# Adding lattice and impurity scattering: from two relaxation times to one mobility

I consider electrons in one spherical parabolic band of mass $m$, with Maxwell–Boltzmann statistics, a weak uniform field and elastic scattering described by a momentum relaxation time $\tau(E)$. The elementary charge is $q>0$, mobilities are positive, and energies are measured from the band edge. I write $u=E/kT$.

Two mechanisms act. Lattice scattering has an energy-independent mean free path $\ell$, so $\tau_L=\ell/v\propto E^{-1/2}$. Ionised impurities have $\tau_I\propto E^{3/2}$, which Problem 7 derives with a frozen logarithm. In reduced form

$$\tau_L=a\,u^{-1/2},\qquad \tau_I=b\,u^{3/2}.$$

The mobilities $\mu_L$ and $\mu_I$ are those that each mechanism would give if it acted alone.

## Problem 1. Which average of $\tau$ sets the mobility?

**Task.** Find $\mu$ for a given $\tau(E)$.

**Solution.** Let the field $\mathcal E$ point along $z$, so that the force on an electron is $-q\mathcal E$. To first order in the field, the steady Boltzmann equation reads

$$-q\mathcal E\,v_z\frac{\partial f_0}{\partial E}=-\frac{f_1}{\tau}.$$

With $\partial f_0/\partial E=-f_0/kT$ I get $f_1=-q\mathcal E\,\tau v_z f_0/kT$. The drift velocity is the average of $v_z$ over $f_1$, divided by the density. Only the magnitude of its ratio to $\mathcal E$ enters the mobility:

$$\mu=\frac{q}{kT}\,\langle \tau v_z^2\rangle_0 ,$$

where the subscript marks the equilibrium average. Averaging over directions replaces $v_z^2$ by $v^2/3=(2/3)E/m$. The density of states is proportional to $\sqrt E$, and the normalising integral is $\int_0^\infty u^{1/2}e^{-u}du=\sqrt\pi/2$. Hence

$$\mu=\frac{q}{m}\langle\tau\rangle,\qquad \langle\tau\rangle=\frac{4}{3\sqrt\pi}\int_0^\infty\tau(u)\,u^{3/2}e^{-u}\,du .$$

A constant $\tau$ returns $\langle\tau\rangle=\tau$, because the integral of the weight is $3\sqrt\pi/4$. From here on, angle brackets without a subscript mean this average.

## Problem 2. What does each mechanism give alone?

**Task.** Express $a/b$ through the two mobilities.

**Solution.** I insert the power laws one at a time:

$$\mu_L=\frac{q}{m}\frac{4a}{3\sqrt\pi}\int_0^\infty u\,e^{-u}du=\frac{4qa}{3\sqrt\pi\,m},$$

$$\mu_I=\frac{q}{m}\frac{4b}{3\sqrt\pi}\int_0^\infty u^3e^{-u}du=\frac{8qb}{\sqrt\pi\,m}.$$

The integrals are 1 and 6. Dividing the results gives $\mu_L/\mu_I=a/(6b)$, so I define

$$x^2\equiv\frac ab=\frac{6\mu_L}{\mu_I}.$$

This parameter also has a direct meaning. Since $\tau_L/\tau_I=x^2/u^2$, the two times are equal at $u=x$. Below the energy $xkT$ impurities relax the momentum faster than the lattice does, and above it more slowly.

## Problem 3. How do the mechanisms combine?

**Task.** Reduce the joint mobility to one integral.

**Solution.** I take the mechanisms as independent, so their rates add at each energy:

$$\frac1\tau=\frac{u^{1/2}}a+\frac{u^{-3/2}}b
\quad\Longrightarrow\quad
\tau=\frac{a\,u^{3/2}}{u^2+x^2}.$$

The average of Problem 1, divided by $\mu_L$, becomes

$$\frac{\mu}{\mu_L}=\int_0^\infty\frac{u^3e^{-u}}{u^2+x^2}\,du .$$

Writing $u^3=u(u^2+x^2)-x^2u$ splits off the pure lattice result:

$$\frac{\mu}{\mu_L}=1-g(x)\,x^2,\qquad g(x)=\int_0^\infty\frac{u\,e^{-u}}{u^2+x^2}\,du .$$

For $x\to0$ the original integral tends to 1. For $x\to\infty$, $x^2$ times that integral tends to 6, so $\mu\to6\mu_L/x^2=\mu_I$. Both limits are the required ones.

## Problem 4. Can the integral be closed?

**Task.** Write $g(x)$ with the sine and cosine integrals

$$\mathrm{Si}(x)=\int_0^x\frac{\sin t}{t}dt,\qquad \mathrm{Ci}(x)=-\int_x^\infty\frac{\cos t}{t}dt .$$

**Solution.** The substitution $u=xs$ moves $x$ into the exponential:

$$g(x)=\int_0^\infty\frac{s\,e^{-xs}}{1+s^2}\,ds .$$

Two derivatives in $x$ produce a factor $s^2$. Adding $g$ then cancels the denominator:

$$g''+g=\int_0^\infty s\,e^{-xs}ds=\frac1{x^2}.$$

As a trial solution I take

$$h(x)=-\mathrm{Ci}(x)\cos x-\left[\mathrm{Si}(x)-\frac\pi2\right]\sin x .$$

With $\mathrm{Ci}'=\cos x/x$ and $\mathrm{Si}'=\sin x/x$, its first derivative is

$$h'=-\frac1x+\mathrm{Ci}(x)\sin x-\left[\mathrm{Si}(x)-\frac\pi2\right]\cos x .$$

In the second derivative the terms $\pm\sin x\cos x/x$ cancel, leaving $h''=1/x^2-h$. Thus $h$ obeys the same equation as $g$, and $g-h$ must be a combination of $\cos x$ and $\sin x$.

At large $x$, $0<g<1/x^2$, so $g$ vanishes. The function $h$ vanishes too, because $\mathrm{Ci}\to0$ and $\mathrm{Si}\to\pi/2$. A combination of sine and cosine that tends to zero is zero everywhere, so $g=h$. The Debye–Conwell formula follows:

$$\boxed{\;\mu=\mu_L\left\{1+x^2\left[\mathrm{Ci}(x)\cos x+\left(\mathrm{Si}(x)-\frac\pi2\right)\sin x\right]\right\},\quad x^2=\frac{6\mu_L}{\mu_I}\;}$$

## Problem 5. On which side of Matthiessen's value does it lie?

**Task.** Compare $\mu$ with $\mu_M$, defined by $1/\mu_M=1/\mu_L+1/\mu_I$.

**Solution.** For any real $s$, completing the square gives

$$s^2\tau_L+(1-s)^2\tau_I-\frac{\tau_L\tau_I}{\tau_L+\tau_I}
=\frac{[s(\tau_L+\tau_I)-\tau_I]^2}{\tau_L+\tau_I}\ge0 .$$

The subtracted fraction is the joint $\tau$. I keep $s$ independent of energy and average:

$$\langle\tau\rangle\le s^2\langle\tau_L\rangle+(1-s)^2\langle\tau_I\rangle .$$

Choosing $s=\langle\tau_I\rangle/(\langle\tau_L\rangle+\langle\tau_I\rangle)$ turns the right side into $\langle\tau_L\rangle\langle\tau_I\rangle/(\langle\tau_L\rangle+\langle\tau_I\rangle)$. This is Matthiessen's value, so $\mu\le\mu_M$. Equality would require $\tau_L/\tau_I$ to be the same at all energies. Here it equals $x^2/u^2$, and the inequality is strict.

I evaluate the closed form for three ratios:

| $\mu_L/\mu_I$ | $x$ | $\mu/\mu_L$ | $\mu_M/\mu_L$ | shortfall of $\mu$ below $\mu_M$ (percent) |
|---|---|---|---|---|
| 0.1 | 0.775 | 0.730 | 0.909 | 19.6 |
| 1 | 2.45 | 0.352 | 0.500 | 29.5 |
| 10 | 7.75 | 0.0786 | 0.0909 | 13.5 |

At equal mobilities the joint mobility is 0.352 $\mu_L$, which is 29.5 percent below Matthiessen's value. Of these three rows, the middle one has the largest shortfall.

The mobility in units of $\mu_L$ is plotted against $\mu_L/\mu_I$, once from the boxed formula and once from Matthiessen's rule; no other parameter enters. The joint mobility runs below Matthiessen's value throughout, and the vertical gap between the curves narrows towards both ends, where one mechanism dominates.

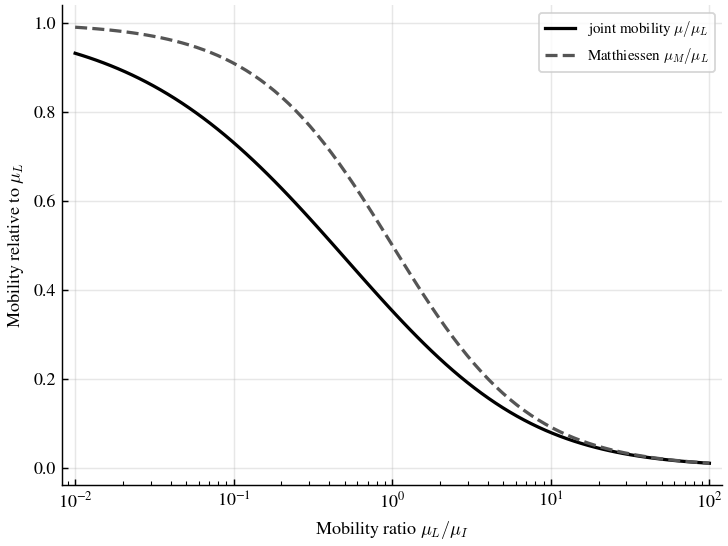

## Problem 6. What happens when impurities are rare?

**Task.** Find the leading impurity correction for small $x$.

**Solution.** With Euler's constant $\gamma$, the expansion $\mathrm{Ci}(x)=\gamma+\ln x+O(x^2)$ gives $g(x)=\ln(1/x)-\gamma+O(x)$. Therefore, to leading order,

$$\frac{\mu_L}{\mu}-1\simeq x^2\left[\ln\frac1x-\gamma\right],
\qquad
\frac{\mu_L}{\mu_M}-1=\frac{x^2}{6}.$$

The ratio of these corrections is $6[\ln(1/x)-\gamma]$, which grows without bound as $x\to0$. So $\mu$ and $\mu_M$ both approach $\mu_L$, yet Matthiessen's rule does not give the right leading correction.

The integral shows why. For $x\ll u\ll1$ the integrand of $g$ behaves as $1/u$, and each decade of energy in that range contributes equally. The slow carriers, whose momentum impurities relax fastest, produce the logarithm.

## Problem 7. What is the impurity mobility?

**Task.** Obtain $\mu_I$ for singly charged centres of density $N$ in a medium of permittivity $\epsilon_s$.

**Solution.** I use Rutherford's law for an isolated Coulomb centre. An electron with impact parameter $p$ is deflected by $\theta$, where

$$\tan\frac\theta2=\frac Kp,\qquad K=\frac{q^2}{8\pi\epsilon_sE}.$$

As in the Conwell–Weisskopf model, I stop the impact parameter at half the mean spacing, $p_m=N^{-1/3}/2$. Since $(1-\cos\theta)/2=\sin^2(\theta/2)=K^2/(K^2+p^2)$, the momentum-transfer cross-section is

$$\sigma=2\pi\int_0^{p_m}(1-\cos\theta)\,p\,dp=2\pi K^2\ln\left(1+\frac{p_m^2}{K^2}\right).$$

The relaxation rate is $1/\tau_I=Nv\sigma$. Let $K_T$ and $v_T=\sqrt{2kT/m}$ be the values of $K$ and $v$ at $E=kT$. Then $K=K_T/u$ and $v=v_T\sqrt u$, so apart from the logarithm $\tau_I\propto u^{3/2}$.

The integrand for $\mu_I$ alone, $u^3e^{-u}$, peaks at $u=3$. I freeze the logarithm there:

$$\Lambda=\ln\left[1+\left(\frac{3p_m}{K_T}\right)^2\right],\qquad
b=\frac1{2\pi N v_TK_T^2\Lambda}.$$

Problem 2 then gives

$$\mu_I=\frac{8qb}{\sqrt\pi\,m}=\frac{4q}{\pi^{3/2}\,m\,N\,v_T\,K_T^2\,\Lambda}.$$

## Problem 8. What follows for n-type germanium at low temperature?

**Task.** Find the mobility at 77 K with 10¹⁵ cm⁻³ donors.

**Solution.** I take all donors as ionised and no other charged centres as present, so $N$ equals both the donor and the electron density. The compiled static dielectric constant is 16.2 (300 K, Ioffe Institute), and I carry it over to 77 K as a premise. Two parameters belong to my model: an assumed isotropic mass of 0.2 free-electron masses and an assumed lattice mobility of 4 × 10⁴ cm²/(V s). The mobilities below are therefore those of a germanium-like model.

First I check the statistics. The effective density of states $N_c=2(mkT/2\pi\hbar^2)^{3/2}$ is 2.92 × 10¹⁷ cm⁻³. The band-edge occupation $N/N_c$ is 0.00343, below one hundredth, which is consistent with Maxwell–Boltzmann statistics.

For the impurity part I find:

- $K_T$ = 6.70 nm and $p_m$ = 50.0 nm;
- $\Lambda$ = 6.22;
- $\mu_I$ = 2.10 × 10⁵ cm²/(V s).

This gives $x^2$ = 1.15 and $x$ = 1.07. The two relaxation times cross at $xkT$ = 7.10 meV. The boxed formula yields $\mu/\mu_L$ = 0.635, hence

$\mu$ = **2.54 × 10⁴ cm²/(V s)**.

Matthiessen's rule would give 3.36 × 10⁴ cm²/(V s). The joint mobility lies 24.3 percent below it, although $\mu_I$ is larger than $\mu_L$.

**How much does the frozen logarithm matter here?** I restore its energy dependence, holding $\mu_L$ and the definition of $x$ fixed:

$$\frac{\mu}{\mu_L}=\int_0^\infty\frac{u^3e^{-u}\,du}{u^2+x^2\Lambda(u)/\Lambda},\qquad
\Lambda(u)=\ln\left[1+\left(\frac{u\,p_m}{K_T}\right)^2\right].$$

Numerical integration gives 0.692, an increase of 8.96 percent over the closed form. Below $u=3$ the logarithm is smaller than its frozen value, so impurities relax the momentum of the slow carriers more slowly.

**What if I work backwards with Matthiessen's rule?** Suppose I know $\mu$ and $\mu_L$ and infer an apparent impurity mobility from $1/\mu_I^{\rm app}=1/\mu-1/\mu_L$. With $\mu/\mu_L=1-g(x)\,x^2$ and $\mu_I=6\mu_L/x^2$,

$$\frac{\mu_I}{\mu_I^{\rm app}}=\frac{6}{1/g(x)-x^2} .$$

In the frozen-logarithm model this ratio is 3.01. The inferred value is 6.97 × 10⁴ cm²/(V s), too low by that factor. To recover $\mu_I$ within the model, I must instead solve the boxed formula for $x$ and use $\mu_I=6\mu_L/x^2$.